# Debye–Smoluchowski rate for interacting particles and the Langevin limit

Two particles that diffuse with relative diffusion coefficient $D$, interact through a central potential $U(r)$ and react on first reaching the separation $R$ have, at temperature $T$, the steady-state rate coefficient

$$k=\frac{4\pi D}{\int_R^\infty e^{U(r)/k_{\rm B}T}\,r^{-2}\,dr}.$$

For strongly attracting charges this tends to the Langevin rate, which is fixed by the charges, the mobilities and the permittivity and does not contain $R$.

## 1. Premises and conventions

Two distinct species A and B have bulk number densities $n_A$ and $n_B$. The rate coefficient $k$ is defined so that $k\,n_An_B$ is the number of reactions per unit volume and unit time. It has the dimension of volume per time, and multiplication by the Avogadro constant converts it to a molar rate coefficient.

We use SI units, write $q$ for the elementary charge and set $\beta=1/k_{\rm B}T$. The separation vector of a pair is $\mathbf r=\mathbf r_B-\mathbf r_A$, and a radial flux counts as positive when it points toward larger $r$. The premises are these.

- **P1, medium.** The medium is three-dimensional, unbounded, homogeneous and isotropic, and its temperature is uniform.
- **P2, motion.** The motion is overdamped. A particle of species $i$ diffuses with a constant coefficient $D_i$ and, under a force $\mathbf F$, drifts with velocity $b_i\mathbf F$. The medium does not couple the motions of different particles. One species may be immobile.
- **P3, interaction.** A pair interacts through a central potential $U(r)$ that is smooth for $r\ge R$ and tends to zero as $r\to\infty$.
- **P4, dilution.** Each A–B pair moves independently of all other particles, and the positions of its members are uncorrelated at large separation.
- **P5, reaction.** A pair reacts irreversibly when its separation first reaches $R$.
- **P6, steady state.** The distribution of separations is stationary at given bulk densities. If those densities change with time, the distribution follows them without delay.

## 2. Drift and diffusion share one coefficient

Consider particles of species $i$ with density $n$ in a fixed external potential $V$. By P2 their flux is the sum of a diffusion term and a drift term,

$$\mathbf J=-D_i\nabla n-b_i\,n\nabla V.$$

In thermal equilibrium the density has the Boltzmann form $n\propto e^{-\beta V}$ and the flux vanishes. For this density $\nabla n=-\beta n\nabla V$, so $\mathbf J=(\beta D_i-b_i)\,n\nabla V$. Requiring zero flux for an arbitrary potential gives the Einstein relation

$$b_i=\beta D_i. \tag{1}$$

A particle of charge $z_iq$ in an electric field of magnitude $E$ therefore drifts at the speed $\beta D_i|z_i|qE$. We define the electrical mobility as speed divided by field, so that it is non-negative for either sign of the charge:

$$\mu_i=\frac{|z_i|\,qD_i}{k_{\rm B}T}. \tag{2}$$

## 3. Reduction to the relative coordinate

Let $\rho(\mathbf r_A,\mathbf r_B,t)$ be the density of unreacted pairs with A at $\mathbf r_A$ and B at $\mathbf r_B$. Pairs are conserved as long as $r>R$. By P2 and P4 each member contributes its own flux of the form in Section 2, with $U$ in the role of $V$. The continuity equation, together with (1), reads

$$\frac{\partial\rho}{\partial t}=\sum_{i=A,B}D_i\,\nabla_i\cdot\left(\nabla_i\rho+\beta\rho\,\nabla_iU\right). \tag{3}$$

In a homogeneous system $\rho$ depends on the two positions through their difference. We write $\rho=n_An_B\,g(\mathbf r,t)$ at fixed bulk densities, which defines the pair distribution function $g$.

On a function of $\mathbf r$ the gradients act as $\nabla_B=\nabla$ and $\nabla_A=-\nabla$. Each term of (3) contains two gradients with respect to the same particle, so the two minus signs for A cancel. The A and B terms then have the same form and their coefficients add:

$$\frac{\partial g}{\partial t}=-\nabla\cdot\mathbf j,\qquad \mathbf j=-D\left(\nabla g+\beta g\nabla U\right),\qquad D=D_A+D_B. \tag{4}$$

This is the Smoluchowski equation for one particle that diffuses with coefficient $D>0$ around a fixed centre. The product rule gives $\nabla(e^{\beta U}g)=e^{\beta U}(\nabla g+\beta g\nabla U)$, so the two parts of the flux combine into one gradient:

$$\mathbf j=-D\,e^{-\beta U}\,\nabla\left(e^{\beta U}g\right). \tag{5}$$

The quantity $e^{\beta U}g$ is the ratio of the actual pair distribution to the equilibrium distribution $e^{-\beta U}$. By (5), a net flux exists wherever this ratio varies in space.

Two boundary conditions complete the problem. The loss of correlation in P4 means $g\to1$ as $r\to\infty$. The removal of pairs on first contact in P5 is the absorbing condition $g(R)=0$.

## 4. The steady flux and the rate coefficient

By P6 the time derivative in (4) vanishes, so $\mathbf j$ has no divergence for $r>R$. The potential and the boundary conditions are spherically symmetric, and we seek $g$ as a function of $r$. Zero divergence then means that $r^2j_r$ has the same value on every sphere.

The net number of pairs that cross a sphere of radius $r$ inward, per unit volume and time, is $-4\pi r^2j_r\,n_An_B$. At $r=R$ this is the number of reactions. Comparison with the definition of $k$, with the flux taken from (5), gives

$$k=-4\pi r^2j_r=4\pi D\,r^2e^{-\beta U}\frac{d}{dr}\left(e^{\beta U}g\right). \tag{6}$$

Since $k$ is independent of $r$, this is a first-order equation for $e^{\beta U}g$:

$$\frac{d}{dr}\left(e^{\beta U}g\right)=\frac{k}{4\pi D}\,\frac{e^{\beta U}}{r^2}.$$

To integrate it, define

$$I(r)=\int_r^\infty\frac{e^{\beta U(s)}}{s^2}\,ds. \tag{7}$$

By P3 the potential is bounded for $r\ge R$, so the integral converges and is positive. At infinity both $e^{\beta U}$ and $g$ tend to 1. Integration from $r$ to infinity therefore gives

$$1-e^{\beta U(r)}g(r)=\frac{k\,I(r)}{4\pi D}. \tag{8}$$

The condition at contact has not entered so far. Setting $r=R$ and $g(R)=0$ makes the left side of (8) equal to 1, and we obtain the **Debye–Smoluchowski rate coefficient**

$$\boxed{k=\frac{4\pi D}{I(R)}=\frac{4\pi D}{\int_R^\infty e^{\beta U(r)}\,r^{-2}\,dr}} \tag{9}$$

It holds under P1–P6. Putting (9) back into (8) gives the steady pair distribution,

$$g(r)=e^{-\beta U(r)}\left[1-\frac{I(r)}{I(R)}\right]. \tag{10}$$

The bracket rises from 0 at contact to 1 at infinity. The reaction thus holds the pair distribution below its equilibrium value at every finite separation.

### Free particles

For $U=0$ we have $I(r)=1/r$. Equations (9) and (10) reduce to the Smoluchowski results $k_0=4\pi DR$ and $g=1-R/r$. Comparing (9) with $k_0$ shows that an interacting pair reacts at the rate of a free pair with the effective contact radius $1/I(R)$.

### How the potential enters

Substitute $u=R/r$ in $I(R)$. Then $dr/r^2=-du/R$, and the range from contact to infinity maps onto the range from 1 to 0:

$$\frac{k_0}{k}=\int_0^1e^{\beta U(R/u)}\,du. \tag{11}$$

The rate is reduced from $k_0$ by the average of $e^{\beta U}$, taken with uniform weight in $1/r$. A potential that is nowhere positive gives $k\ge k_0$, and one that is nowhere negative gives $k\le k_0$.

More generally, let two potentials satisfy $U_1\le U_2\le U_1+\Delta$ for all $r\ge R$, with a constant $\Delta$. Their integrals obey $I_1\le I_2\le e^{\beta\Delta}I_1$, and so their rate coefficients obey

$$e^{-\beta\Delta}\,k_1\le k_2\le k_1. \tag{12}$$

## 5. The same integral gives the capture probability

Let $p(r)$ be the probability that a single pair, started at separation $r$, reaches $R$ before it reaches a large outer radius $L$. According to (4), in a short time $dt$ the separation vector makes a step with mean $-\beta D\nabla U\,dt$ and with variance $2D\,dt$ in each Cartesian direction.

The motion has no memory, so $p$ at the starting point equals the average of $p$ over the end points of the step. Expanding that average to first order in $dt$ gives

$$D\left(\nabla^2p-\beta\,\nabla U\cdot\nabla p\right)=0.$$

For a function of $r$ this is equivalent to

$$\frac{d}{dr}\left(r^2e^{-\beta U}\frac{dp}{dr}\right)=0.$$

Hence $dp/dr$ is proportional to $e^{\beta U}/r^2$, and $p$ is a linear function of $I(r)$. The conditions $p(R)=1$ and $p(L)=0$ select $p=[I(r)-I(L)]/[I(R)-I(L)]$. As $L\to\infty$ the integral $I(L)$ vanishes, leaving

$$p(r)=\frac{I(r)}{I(R)}. \tag{13}$$

Equation (10) now reads $g=e^{-\beta U}(1-p)$. The steady distribution is the equilibrium distribution multiplied by the probability of escaping from that separation without reacting.

## 6. Coulomb forces

We add one premise.

- **P7, Coulomb pair.** The particles carry charges $z_Aq$ and $z_Bq$. The medium is a dielectric continuum of relative permittivity $\varepsilon$ at all separations $r\ge R$, and other charges do not screen the interaction.

With $\varepsilon_0$ the vacuum permittivity, Coulomb's law takes the form

$$\beta U(r)=\frac{r_c}{r},\qquad r_c=\frac{z_Az_B\,q^2}{4\pi\varepsilon\varepsilon_0k_{\rm B}T}. \tag{14}$$

The length $r_c$ carries a sign: it is positive for repulsion and negative for attraction. Its magnitude $\ell=|r_c|$ is the Onsager radius, the separation at which $|U|=k_{\rm B}T$.

The substitution $y=1/s$ turns (7) into the integral of an exponential,

$$I(r)=\int_0^{1/r}e^{r_cy}\,dy=\frac{e^{r_c/r}-1}{r_c}. \tag{15}$$

Inserting its value at $r=R$ into (9) gives, for either sign of $r_c$,

$$\boxed{k=\frac{4\pi D\,r_c}{e^{r_c/R}-1}} \tag{16}$$

We can write this as $k=k_0f(x)$, with $x=r_c/R$ and $f(x)=x/(e^x-1)$. By (11), $1/f(x)=\int_0^1e^{xu}\,du$. This integral is positive, equals 1 at $x=0$ and increases with $x$. The factor $f$ is therefore greater than 1 for attraction and lies between 0 and 1 for repulsion.

For weak coupling, expanding the exponential gives

$$f(x)=1-\frac x2+\frac{x^2}{12}+\dots,$$

so the free result is recovered continuously as the product of the charges goes to zero.

The two signs of the interaction are linked by an identity. Reversing the sign of $x$ and multiplying numerator and denominator by $-e^x$ gives

$$f(-x)=\frac{x\,e^x}{e^x-1}=e^xf(x)=x+f(x). \tag{17}$$

For an attracting and a repelling pair with the same $D$, $R$ and $\ell$, it follows that

$$k_{\rm att}=\frac{4\pi D\ell}{1-e^{-\ell/R}},\qquad k_{\rm rep}=e^{-\ell/R}\,k_{\rm att}. \tag{18}$$

Reversing the interaction from attraction to repulsion thus lowers the rate by the Boltzmann factor of the repulsive energy at contact.

## 7. The Langevin limit

### Strong attraction

When $\ell/R\to\infty$, the denominator of $k_{\rm att}$ in (18) tends to 1. The ratio of $k_{\rm att}$ to

$$k_L=4\pi D\ell$$

then tends to 1, and the Onsager radius replaces $R$ as the effective contact radius. At finite $\ell/R$, equation (18) gives the fractional difference

$$\frac{k_{\rm att}-k_L}{k_{\rm att}}=e^{-\ell/R}. \tag{19}$$

The last form of (17) also gives $k_{\rm att}=k_L+k_{\rm rep}$. Because $0<k_{\rm rep}<k_0$, the attractive rate lies between $k_L$ and $k_L+k_0$ at every coupling strength.

The plot below shows the two rate coefficients (18) and these two bounds against $\ell/R$, at fixed $D$ and $R$ and in units of $k_0$. Both rates start from the free value $k_0$; as the coupling grows, $k_{\rm rep}$ decays toward zero and $k_{\rm att}$ approaches the straight Langevin line from above. The gap between $k_{\rm att}$ and that line equals $k_{\rm rep}$, and at $\ell/R=3$ it is already only 5.0 percent of $k_{\rm att}$.

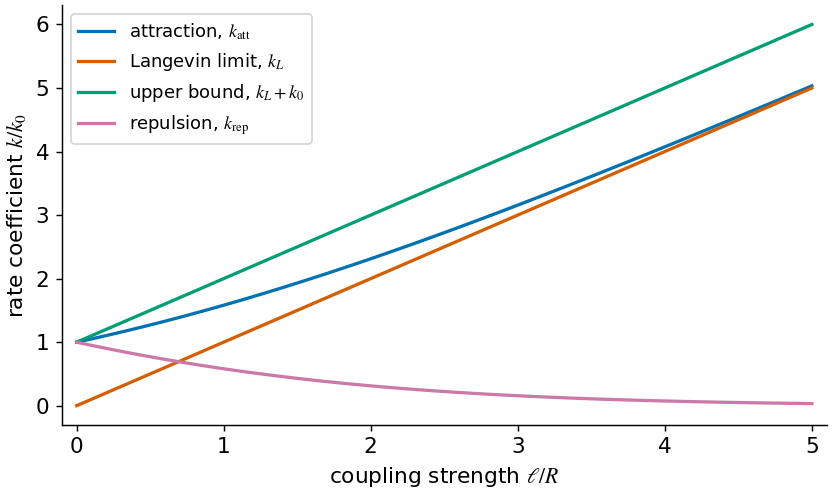

To express $k_L$ through mobilities, insert $\ell$ from (14) and then eliminate each diffusion coefficient with (2):

$$k_L=\frac{|z_Az_B|\,q^2(D_A+D_B)}{\varepsilon\varepsilon_0k_{\rm B}T}=\frac{q\left(|z_B|\mu_A+|z_A|\mu_B\right)}{\varepsilon\varepsilon_0}.$$

For a singly charged pair, with mobilities $\mu_+$ and $\mu_-$, this is the **Langevin rate coefficient**

$$\boxed{k_L=\frac{q\,(\mu_++\mu_-)}{\varepsilon\varepsilon_0}} \tag{20}$$

It follows from P1–P7 in the limit $\ell/R\to\infty$. The contact radius has dropped out, and temperature enters through the mobilities and the permittivity.

### The limit as pure drift

Each member of a singly charged pair feels a field of magnitude $q/(4\pi\varepsilon\varepsilon_0r^2)$ from the other. The two drift toward each other with the relative speed

$$v(r)=\frac{q\,(\mu_++\mu_-)}{4\pi\varepsilon\varepsilon_0r^2}.$$

If the pair distribution were uniform, $g=1$, drift would carry the flow $4\pi r^2v(r)$ through a sphere of radius $r$. The inverse-square field cancels the growth of the area, and this flow equals $k_L$ on every sphere.

The actual distribution follows from (10) and (15) with $r_c=-\ell$:

$$g(r)=\frac{1-e^{\ell/r-\ell/R}}{1-e^{-\ell/R}}. \tag{21}$$

It is less than 1 at every finite $r$, although the equilibrium distribution $e^{\ell/r}$ is greater than 1. As $R\to0$ at fixed $r$ and $\ell$ it tends to 1, which justifies the uniform distribution in the drift argument.

We can also separate the two parts of the flux in (4). With $\beta\,dU/dr=\ell/r^2$, drift carries the inward flow $4\pi D\ell\,g=k_Lg$, and diffusion carries $4\pi Dr^2\,dg/dr$. Differentiating (21) and dividing by $k_{\rm att}$ gives the diffusive share of the total,

$$w(r)=e^{\ell/r-\ell/R}. \tag{22}$$

This share is 1 at contact, where $g$ vanishes. For $\ell>R$ it has fallen to $1/e$ at a distance $R^2/(\ell-R)$ outside the contact sphere. As $\ell/R$ grows, that layer becomes thin compared with $R$, and drift carries the flow outside it.

### Escape probability and decay of the density

Equations (13) and (15) give the probability that an attracting pair started at $r$ escapes:

$$1-p(r)=\frac{e^{-\ell/r}-e^{-\ell/R}}{1-e^{-\ell/R}}. \tag{23}$$

As $R\to0$ it tends to $e^{-\ell/r}$. In this limit a pair started at the Onsager radius escapes with probability $1/e$, so $\ell$ sets the scale of capture for single pairs as well as for the steady flow.

For equal densities $n$ of singly charged partners, P6 gives $dn/dt=-k_Ln^2$ in the Langevin limit. The solution with initial density $n_0$ is $n=n_0/(1+k_Ln_0t)$. By (20), the time for the density to halve is

$$t_{1/2}=\frac{1}{k_Ln_0}=\frac{\varepsilon\varepsilon_0}{\sigma_0},$$

where $\sigma_0=qn_0(\mu_++\mu_-)$ is the initial electrical conductivity due to the two species.

## 8. Relaxing two premises

### Finite reactivity at contact

Replace P5 by the premise that pairs at contact react at a rate proportional to their density there. The rate coefficient is then $k_\kappa=\kappa\,g(R)$, where the intrinsic reactivity $\kappa$ has the dimension of volume per time.

Equation (8) was derived without a condition at contact, so it holds with $k_\kappa$ in place of $k$. Set $r=R$, insert $g(R)=k_\kappa/\kappa$ and divide by $k_\kappa$. With $k$ still denoting the absorbing result (9),

$$\frac1{k_\kappa}=\frac1k+\frac{1}{\kappa\,e^{-\beta U(R)}}. \tag{24}$$

The reciprocal rates of transport and of reaction add. For $\kappa\to\infty$ we recover (9). For $D\to\infty$ we obtain $\kappa e^{-\beta U(R)}$, the rate for an equilibrium population at contact. The rate is half the absorbing value when $\kappa=k\,e^{\beta U(R)}$.

For Coulomb attraction, (18) and (24) combine to give

$$\frac{k_L}{k_\kappa}=1+\left(\frac{k_L}{\kappa}-1\right)e^{-\ell/R}.$$

At any fixed finite ratio $k_L/\kappa$ the right side tends to 1 as $\ell/R\to\infty$. The Langevin limit therefore does not require reaction on first contact.

### Screened attraction

Keep P5, and replace the potential of P7 by the screened form $\beta U_\lambda=-(\ell/r)\,e^{-r/\lambda}$, with screening length $\lambda$. Its excess over the unscreened potential is

$$\beta U_\lambda-\beta U=\frac{\ell}{r}\left(1-e^{-r/\lambda}\right).$$

Since $0\le1-e^{-y}\le y$ for $y\ge0$, this excess lies between 0 and $\ell/\lambda$. Inequality (12) applies with $\beta\Delta=\ell/\lambda$ and bounds the screened rate coefficient $k_\lambda$:

$$e^{-\ell/\lambda}\,k_{\rm att}\le k_\lambda\le k_{\rm att}. \tag{25}$$

Screening of this form lowers the rate by a fraction no greater than $\ell/\lambda$.

## 9. Numerical illustration: donor–acceptor pairing in a model semiconductor

Take a doped semiconductor at 298 K, modelled as a continuum that obeys P1–P7. Species A is a mobile interstitial donor with $z_A=+1$. Species B is an ionised acceptor with $z_B=-1$, fixed on a lattice site, so that $D_B=0$. The reaction is the irreversible formation of a bound donor–acceptor pair.

We assume a relative permittivity of 12, a donor diffusion coefficient of 10⁻¹⁴ cm²/s and a contact radius of 0.5 nm. All the numbers below are results of this model.

**Coupling strength.** Equation (14) gives an Onsager radius of 4.67 nm, with $r_c$ negative. The ratio $\ell/R$ is 9.35. By (2) the donor mobility is 3.89 × 10⁻¹³ cm²/(V s).

**Rate coefficients.** The table gives (16) for the attracting pair, and for neutral and repelling partners with the same $D$ and $R$.

| $z_Az_B$ | $k$ (cm³/s) | $k/k_0$ |
|---|---|---|
| $-1$ | 5.87 × 10⁻²⁰ | 9.35 |
| $0$ | 6.28 × 10⁻²¹ | 1 |
| $+1$ | 5.13 × 10⁻²⁴ | 8.16 × 10⁻⁴ |

**Langevin limit.** The mobility formula (20) gives 5.87 × 10⁻²⁰ cm³/s. By (19) this falls short of the full attractive rate by the fraction 8.73 × 10⁻⁵. Doubling the contact radius would double $k_0$, but it raises the attractive rate by 0.935 percent.

At $r=2R$, diffusion carries 0.935 percent of the inward flow according to (22), and drift carries the rest. A donor that starts one Onsager radius from an acceptor escapes with probability 0.368, from (23).

**Pairing time.** Let the acceptor density be 10¹⁵ cm⁻³, and take the donors to be so few that $n_B$ stays constant. Then $dn_A/dt=-k_{\rm att}n_Bn_A$, and the density of unpaired donors decays exponentially. The time constant $1/(k_{\rm att}n_B)$ is 1.70 × 10⁴ s, against 1.59 × 10⁵ s without the Coulomb force.

**Screening.** Finally, let the acceptors be compensated by non-degenerate holes of density $n_B$ that screen the pair linearly and instantaneously. The Debye–Hückel length for these conditions,

$$\lambda=\sqrt{\frac{\varepsilon\varepsilon_0k_{\rm B}T}{q^2n_B}},$$

is 130 nm. Inequality (25) places $k_\lambda/k_{\rm att}$ between 0.965 and 1. Numerical integration of (11) with the screened potential gives 0.967 for this ratio. The screened rate coefficient of the model is 5.68 × 10⁻²⁰ cm³/s, and its pairing time is 1.76 × 10⁴ s.